\section*{Constant polarizability in the index--density slope of thermal SiO$_2$}

The slope $dn/d\rho$ converts a change in refractive index into a change in oxide density. Its usual form assumes that the polarizability of an SiO$_2$ formula unit does not depend on density. This page drops that assumption.

\subsection*{Where the assumption enters}

Take an isotropic, non-absorbing oxide of fixed composition that obeys the Lorentz--Lorenz relation, with $n$ taken at one fixed wavelength and measurement temperature. In SI units,
\begin{equation}
\frac{n^2-1}{n^2+2}=\frac{N_A\,\rho\,\alpha}{3\varepsilon_0 M},
\end{equation}
where $\rho$ is the mass density, $M$ the molar mass of SiO$_2$ and $\alpha$ the polarizability per formula unit. Differentiating both sides with respect to $\rho$ gives
\begin{equation}
\frac{6n}{(n^2+2)^2}\,\frac{dn}{d\rho}
=\frac{N_A}{3\varepsilon_0 M}\left(\alpha+\rho\,\frac{d\alpha}{d\rho}\right).
\end{equation}
The assumption enters here: constant $\alpha$ removes the second term in the bracket.

\subsection*{The correction}

Keep that term and define
\begin{equation}
\Lambda=-\frac{d\ln\alpha}{d\ln\rho},
\end{equation}
so that $\Lambda>0$ means that $\alpha$ falls as the oxide becomes denser. The bracket becomes $\alpha(1-\Lambda)$. Eliminating $\alpha$ with the Lorentz--Lorenz relation yields
\begin{equation}
\frac{dn}{d\rho}=(1-\Lambda)\,\frac{(n^2-1)(n^2+2)}{6n\rho}.
\end{equation}
Setting $\Lambda=0$ recovers the constant-polarizability slope. For a small density change $\Delta\rho$, the first correction to the index is therefore
\begin{equation}
\delta n=-\Lambda\,\frac{(n^2-1)(n^2+2)}{6n}\,\frac{\Delta\rho}{\rho}.
\end{equation}

\subsection*{Size for a high-pressure oxide}

Consider a model of a high-pressure thermal oxide grown at 700 $^{\circ}$C. The reference oxide has an assumed index of 1.46 and an assumed density of 2.20 g/cm$^3$. The high-pressure oxide has an assumed density of 2.24 g/cm$^3$, and $\Lambda$ has the assumed constant value 0.3 between the two densities. The growth conditions enter the model through these last two parameters.

\begin{center}
\begin{tabular}{lcc}
 & constant $\alpha$ & with $\Lambda$ \\
\hline
$dn/d\rho$ (cm$^3$/g) & 0.243 & 0.170 \\
first-order $\Delta n$ & 0.00970 & 0.00679 \\
\end{tabular}
\end{center}

The correction is $\delta n=-0.00291$, which lowers the predicted index change by 30\%.

To check the linear step, integrate the definition of $\Lambda$ at constant $\Lambda$. This gives $\alpha\propto\rho^{-\Lambda}$, and hence
\begin{equation}
\frac{n^2-1}{n^2+2}=\frac{n_0^2-1}{n_0^2+2}\left(\frac{\rho}{\rho_0}\right)^{1-\Lambda},
\end{equation}
where the subscript 0 marks the reference oxide. Solving for $n$ at the higher density, once with $\Lambda$ and once with $\Lambda=0$, gives a difference of $-0.00295$. The first-order value departs from it by 1.2\%.

\subsection*{Consequence for density readings}

Dividing the corrected index change by the constant-$\alpha$ slope returns an apparent density change
\begin{equation}
\Delta\rho_{\mathrm{app}}=(1-\Lambda)\,\Delta\rho .
\end{equation}
In the model, a true increase of 0.040 g/cm$^3$ is read as 0.0280 g/cm$^3$. For $0<\Lambda<1$, assuming constant polarizability thus underestimates the densification.

The index rises more slowly with density when $\alpha$ falls on densification, so the same index corresponds to a lower density on the constant-$\alpha$ curve. The curves show $n(\rho)$ from the full Lorentz--Lorenz relation for $\Lambda=0$ and $\Lambda=0.3$, both starting from the reference oxide with $n_0=1.46$ and $\rho_0=2.20$ g/cm$^3$. The horizontal line marks the index of the high-pressure oxide: it meets the curve with $\Lambda$ at the true density of 2.24 g/cm$^3$, but the constant-$\alpha$ curve already at 2.228 g/cm$^3$.

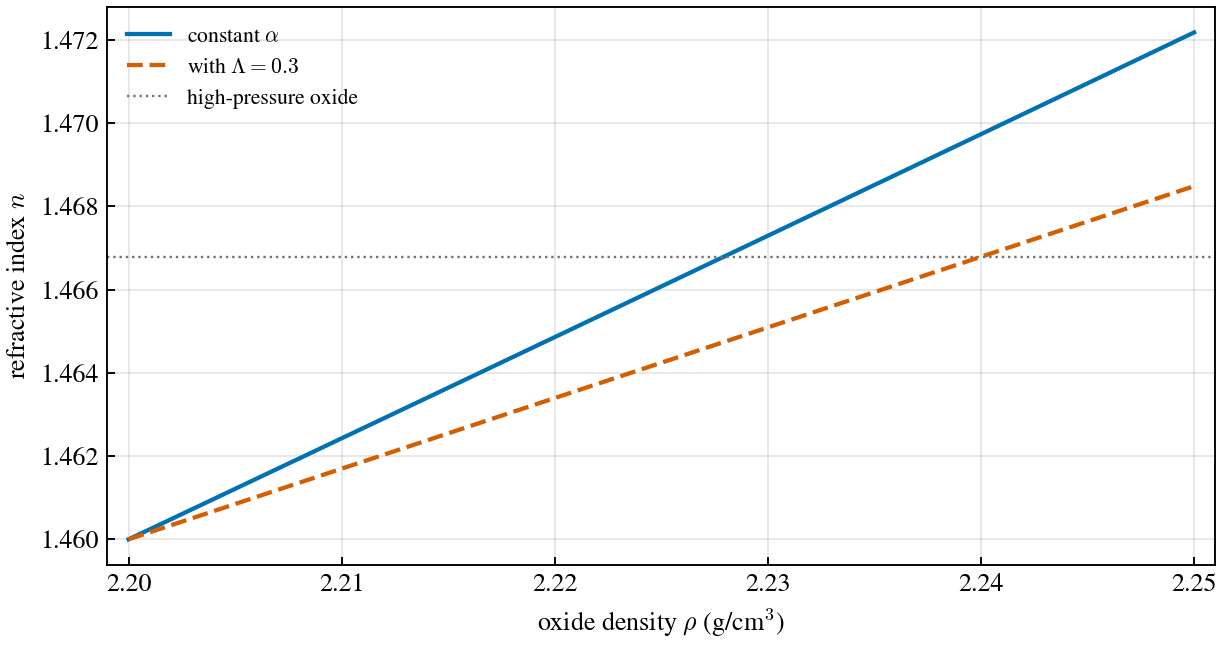

